# Working notes: Kubo and symmetrised flux correlations give one rate

**Conventions.** I write $\beta=1/(k_BT)$ and take one coordinate $x$ of mass $m$, with the dividing point at $x=0$. The flux operator is $F=\frac{1}{2m}[p\,\delta(x)+\delta(x)\,p]$. For a split $\lambda$ of the Boltzmann operator, $0<\lambda<\beta$, I define

$$C_\lambda(t)=\mathrm{Tr}\!\left[e^{-(\beta-\lambda)H}F\,e^{-\lambda H}\,e^{iHt/\hbar}F\,e^{-iHt/\hbar}\right].$$

The symmetrised function is $C_s=C_{\beta/2}$. The Kubo function is the average $C_K(t)=\frac1\beta\int_0^\beta C_\lambda(t)\,d\lambda$. My transform convention is $\tilde C(\Omega)=\int_{-\infty}^{\infty}e^{-i\Omega t}C(t)\,dt$. I start from Yamamoto's expression for the rate constant $k$, with $Q_r$ the reactant partition function:

$$kQ_r=\int_0^\infty C_K(t)\,dt .$$

## Problem 1. How are the two spectra related?

Find $\tilde C_\lambda$ and $\tilde C_K$ in terms of $\tilde C_s$.

**Solution.** I expand the trace in eigenstates of $H$, reading sums as integrals where the spectrum is continuous:

$$C_\lambda(t)=\sum_{mn}|F_{mn}|^2e^{-(\beta-\lambda)E_m-\lambda E_n}\,e^{i(E_n-E_m)t/\hbar}.$$

The Boltzmann exponent splits into a part without $\lambda$ and a part that contains the energy difference:

$$(\beta-\lambda)E_m+\lambda E_n=\tfrac{\beta}{2}(E_m+E_n)+\left(\lambda-\tfrac{\beta}{2}\right)(E_n-E_m).$$

In my convention a term contributes at $\hbar\Omega=E_n-E_m$. The second part is therefore a function of $\Omega$ alone, and it comes out of the sum:

$$\tilde C_\lambda(\Omega)=e^{(\beta/2-\lambda)\hbar\Omega}\,\tilde C_s(\Omega).$$

Now I average over $\lambda$. With $X=\beta\hbar\Omega/2$,

$$\frac1\beta\int_0^\beta e^{(\beta/2-\lambda)\hbar\Omega}\,d\lambda=\frac{\sinh X}{X},$$

and so

$$\boxed{\tilde C_s(\Omega)=\frac{\beta\hbar\Omega/2}{\sinh(\beta\hbar\Omega/2)}\;\tilde C_K(\Omega)}$$

The factor tends to 1 as $\Omega\to0$. If both spectra are continuous at $\Omega=0$, then $\tilde C_s(0)=\tilde C_K(0)$, which says that the integrals over all times agree.

## Problem 2. What does a change of split do in the time domain?

Write $C_\lambda$ as $C_s$ at a complex time, and find which time integral yields the rate for a general split.

**Solution.** By cyclic invariance of the trace I collect the exponentials around the two flux operators:

$$C_\lambda(t)=\mathrm{Tr}\!\left[F\,e^{-uH}F\,e^{-(\beta-u)H}\right],\qquad u=\lambda-\frac{it}{\hbar}.$$

The function depends on $\lambda$ and $t$ through $u$ alone. The symmetrised function at time $z$ has $u=\beta/2-iz/\hbar$. Equating the two values of $u$ gives

$$\boxed{C_\lambda(t)=C_s\!\left(t+i\hbar\left(\lambda-\tfrac{\beta}{2}\right)\right)}$$

A change of split from $\beta/2$ to $\lambda$ shifts the time contour by $\hbar(\lambda-\beta/2)$ in the imaginary direction. I assume two things:

- $C_s(z)$ is analytic in the strip $|\mathrm{Im}\,z|<\beta\hbar/2$.
- In every narrower closed strip it decays fast enough as $|\mathrm{Re}\,z|\to\infty$ for the integrals to converge and the end pieces of the contour to vanish.

Cauchy's theorem then gives, for $0<\lambda<\beta$,

$$\int_{-\infty}^{\infty}C_\lambda(t)\,dt=\int_{-\infty}^{\infty}C_s(t)\,dt .$$

If $|C_\lambda(t)|$ is also integrable over $\lambda$ and $t$ together, I may average this equation over $\lambda$ and exchange the integrals. The right side is then also the integral of $C_K$.

The rate needs half of the time axis, so I look at the parity in $t$. The sum in Problem 1 gives $C_\lambda(-t)=C_\lambda(t)^*$. Exchanging the labels $m$ and $n$ gives $C_\lambda(-t)=C_{\beta-\lambda}(t)$. For $\lambda=\beta/2$ the two statements make $C_s$ real and even, and the average over $\lambda$ makes $C_K$ real and even. For other splits the real part is even and the imaginary part is odd. Hence

$$kQ_r=\int_0^\infty C_K\,dt=\int_0^\infty C_s\,dt=\mathrm{Re}\int_0^\infty C_\lambda\,dt .$$

For an unequal split I have to take the real part before I read off a rate from the half axis.

## Problem 3. What is the symmetrised function for a parabolic barrier?

Take $H=p^2/2m-\frac12m\omega_b^2x^2$, with the energy zero at the barrier top. Find $C_\lambda$, $C_s$ and the rate.

**Solution.** This $H$ has no lowest energy, so I define $e^{-uH}$ by its kernel, the continuation of the harmonic-oscillator kernel to imaginary frequency. With $\theta=\hbar\omega_bu$ and $0<\mathrm{Re}\,\theta<\pi$,

$$\langle x|e^{-uH}|y\rangle=\sqrt{\frac{m\omega_b}{2\pi\hbar\sin\theta}}\;\exp\!\left\{-\frac{m\omega_b}{2\hbar\sin\theta}\left[(x^2+y^2)\cos\theta-2xy\right]\right\}.$$

The flux operator has the matrix elements

$$\langle\phi|F|\psi\rangle=\frac{\hbar}{2mi}\left[\phi^*(0)\psi'(0)-\phi^{*\prime}(0)\psi(0)\right].$$

Let $A(x,y)$ and $B(x,y)$ be the kernels for $u$ and $\beta-u$. Inserting $F$ twice gives four terms. The two that hold single first derivatives at the origin vanish, because the exponent is quadratic. The other two give

$$\mathrm{Tr}[FAFB]=\frac{\hbar^2}{4m^2}\left[\partial_x\partial_yA\;B+A\;\partial_x\partial_yB\right]_{x=y=0}.$$

At the origin, $\partial_x\partial_yA=\dfrac{m\omega_b}{\hbar\sin\theta_1}A$, and likewise for $B$ with $\theta_2$. Here $\theta_1=\hbar\omega_b\lambda-i\omega_bt$ and $\theta_1+\theta_2=U$, where $U=\beta\hbar\omega_b$. Then

$$C_\lambda(t)=\frac{\omega_b^2}{8\pi}\,\frac{\sin\theta_1+\sin\theta_2}{(\sin\theta_1\sin\theta_2)^{3/2}} .$$

The mass has dropped out. I set $S=\sin(U/2)$ and $\varphi=\theta_1-U/2$. The sum of sines is $2S\cos\varphi$ and their product is $S^2-\sin^2\varphi$, so

$$C_\lambda(t)=\frac{\omega_b^2}{4\pi}\,\frac{S\cos\varphi}{(S^2-\sin^2\varphi)^{3/2}},\qquad \varphi=\hbar\omega_b\left(\lambda-\tfrac\beta2\right)-i\omega_bt .$$

For the equal split $\varphi=-i\omega_bt$, which gives

$$C_s(t)=\frac{\omega_b^2}{4\pi}\,\frac{S\cosh\omega_bt}{(S^2+\sinh^2\omega_bt)^{3/2}},\qquad C_s(0)=\frac{\omega_b^2}{4\pi S^2}.$$

The value at $t=0$ is finite for $0<U<2\pi$. The substitution $s=\sinh\omega_bt$ does the time integral:

$$\int_0^\infty C_s\,dt=\frac{\omega_bS}{4\pi}\int_0^\infty\frac{ds}{(S^2+s^2)^{3/2}}=\frac{\omega_b}{4\pi\sin(U/2)} .$$

Written against the prefactor $k_BT/h$, this is

$$\int_0^\infty C_s\,dt=\kappa\,\frac{k_BT}{h},\qquad \kappa=\frac{U/2}{\sin(U/2)} .$$

**Check of the premises of Problem 2.** The function $C_s(z)$ is singular where $\sinh^2\omega_bz=-S^2$, that is at $\omega_bz=\pm iU/2+i\pi n$ with integer $n$. For $U<\pi$ the singular points nearest to the real axis are $z=\pm i\beta\hbar/2$, on the edges of the strip. The inside is free of them, and there $C_s$ falls as $e^{-2\omega_b|\mathrm{Re}\,z|}$. Near an edge point $|C_\lambda|$ grows as the power $-3/2$ of the distance in the plane of $\hbar\lambda$ and $t$, which is integrable in two dimensions. All premises hold for $U<\pi$.

For $\pi<U<2\pi$ the points $\omega_bz=\pm i(\pi-U/2)$ lie inside the strip, and the contour can't be shifted to every split. I therefore keep $U<\pi$, or $T>\hbar\omega_b/(\pi k_B)$, whenever I use the Kubo function of this barrier.

**Free-particle limit.** For $\omega_b\to0$ at fixed $\beta$ and $t$,

$$C_s(t)\to\frac{1}{4\pi}\,\frac{\beta\hbar/2}{\left[t^2+(\beta\hbar/2)^2\right]^{3/2}} ,$$

and $\kappa\to1$.

## Problem 4. What does the Kubo function of the same barrier look like?

Find $C_K(t)$ for $t>0$ and $U<\pi$, and its behaviour as $t\to0$.

**Solution.** At fixed $t$ I change variable from $\lambda$ to $\varphi$, with $d\varphi=\hbar\omega_b\,d\lambda$. The integrand has an elementary antiderivative:

$$\int\frac{\cos\varphi\,d\varphi}{(S^2-\sin^2\varphi)^{3/2}}=\frac{\sin\varphi}{S^2\sqrt{S^2-\sin^2\varphi}} .$$

The limits are $\varphi_\pm=\pm U/2-i\omega_bt$. Since $\varphi_-=-\varphi_+^*$, the lower limit supplies the complex conjugate of the upper one, and the two add up to twice a real part. At the upper limit $S^2-\sin^2\varphi_+=\sin(i\omega_bt)\,\sin(U-i\omega_bt)$. With $\tau=\omega_bt$,

$$\boxed{C_K(t)=\frac{\omega_b^2}{2\pi US}\;\mathrm{Re}\,\frac{\sin(U/2-i\tau)}{\sqrt{\sin(i\tau)\,\sin(U-i\tau)}}}$$

The root needs a branch. On the path from $\varphi=-i\tau$ to $\varphi_+$ I write $\varphi=a-i\tau$ with $0\le a\le U/2$. The imaginary part of $S^2-\sin^2\varphi$ is $\frac12\sin2a\,\sinh2\tau$, which is positive for $0<a\le U/2<\pi/2$. The radicand starts on the positive real axis and stays in the upper half plane, so the principal root is the right one.

For small $\tau$ the radicand tends to $i\tau\sin U$ and the numerator to $S$. Since $\mathrm{Re}\,i^{-1/2}=1/\sqrt2$,

$$C_K(t)\simeq\frac{\omega_b^2}{2\pi U}\,\frac{1}{\sqrt{2\,\omega_bt\,\sin U}}\qquad(t\to0^+).$$

The Kubo function diverges as $t^{-1/2}$, while $C_s(0)$ is finite. The divergence comes from the ends of the $\lambda$ range, where one of the two Boltzmann factors between the flux operators disappears. It is integrable, and by Problem 2 the area is the same as that under $C_s$:

$$\int_0^\infty C_K\,dt=\frac{\omega_b}{4\pi\sin(U/2)} .$$

Equal areas have a consequence for the shapes. Near $t=0$ the Kubo curve lies above the symmetrised one, so it must lie below it at some later time.

## Problem 5. Apply this to a hydrogen hop in a gate oxide

My model system is a hydrogen atom that moves between two sites of a gate oxide along one coordinate. The barrier is a parabola with an assumed imaginary wavenumber of 1000$i$ cm$^{-1}$, and the temperature is 500 K. Find the rate integral from both functions and compare their time courses.

**Solution.** The barrier frequency is $\omega_b=2\pi c\tilde\nu$, with $\tilde\nu$ the magnitude of the wavenumber. This gives $\omega_b=$ 1.88 × 10¹⁴ s$^{-1}$ and $U=\beta\hbar\omega_b=$ 2.878.

I first check the premise $U<\pi$. It requires a temperature above $\hbar\omega_b/(\pi k_B)=$ 458 K, and 500 K satisfies this. Both correlation functions exist and the results above apply.

**The rate.** With $\sin(U/2)=$ 0.9913 I get:

- the common time integral $kQ_r=$ 1.51 × 10¹³ s$^{-1}$, with energies counted from the barrier top;
- the prefactor $k_BT/h=$ 1.04 × 10¹³ s$^{-1}$;
- their ratio $\kappa=$ 1.451.

Numerical integration of the closed form for $C_K$ over time reproduces the same rate integral as the one for $C_s$. So does the real part for the unequal split $\lambda=\beta/4$.

**The time courses.** The symmetrised function starts at $C_s(0)=$ 2870 ps$^{-2}$, while the Kubo function starts at infinity. The closed forms give:

| $t$ (fs) | $C_s$ (ps$^{-2}$) | $C_K$ (ps$^{-2}$) |
|---|---|---|
| 1 | 2770 | 3580 |
| 2 | 2490 | 1350 |
| 5 | 1300 | 207 |

The Kubo value is the larger one in the first row and the smaller one in the other two. The curves cross at $t=$ 1.25 fs.

Equal areas force the Kubo curve, which is the higher one near $t=0$, to lie below the symmetrised one at some later time. The plot shows this for $C_K(t)$ and $C_s(t)$ with the barrier wavenumber held at 1000$i$ cm$^{-1}$ and the temperature at 500 K. To the left of the marked crossing $C_K$ rises steeply towards $t=0$ while $C_s$ levels off, and to the right $C_s$ has the larger tail.

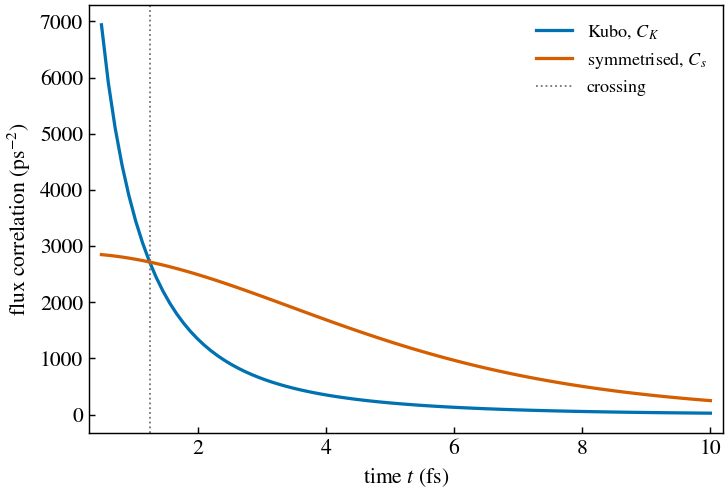

The collected area shows the same shift to early times. Up to 2 fs the Kubo function has gathered a fraction 0.857 of its integral. The symmetrised one has gathered

$$\frac{\sinh\omega_bt}{\sqrt{S^2+\sinh^2\omega_bt}},$$

which is 0.363 at that time.

**The spectra.** At $\Omega=2\omega_b$ the argument $\beta\hbar\Omega/2$ equals $U$, and Problem 1 predicts $\tilde C_K/\tilde C_s=\sinh U/U=$ 3.08. Numerical Fourier integrals of the two closed forms give the same ratio. At $\Omega=0$ the ratio is 1, and this is the frequency that fixes the rate. For this barrier the two functions distribute the flux correlation differently over time and yield one value, $kQ_r=\kappa\,k_BT/h$.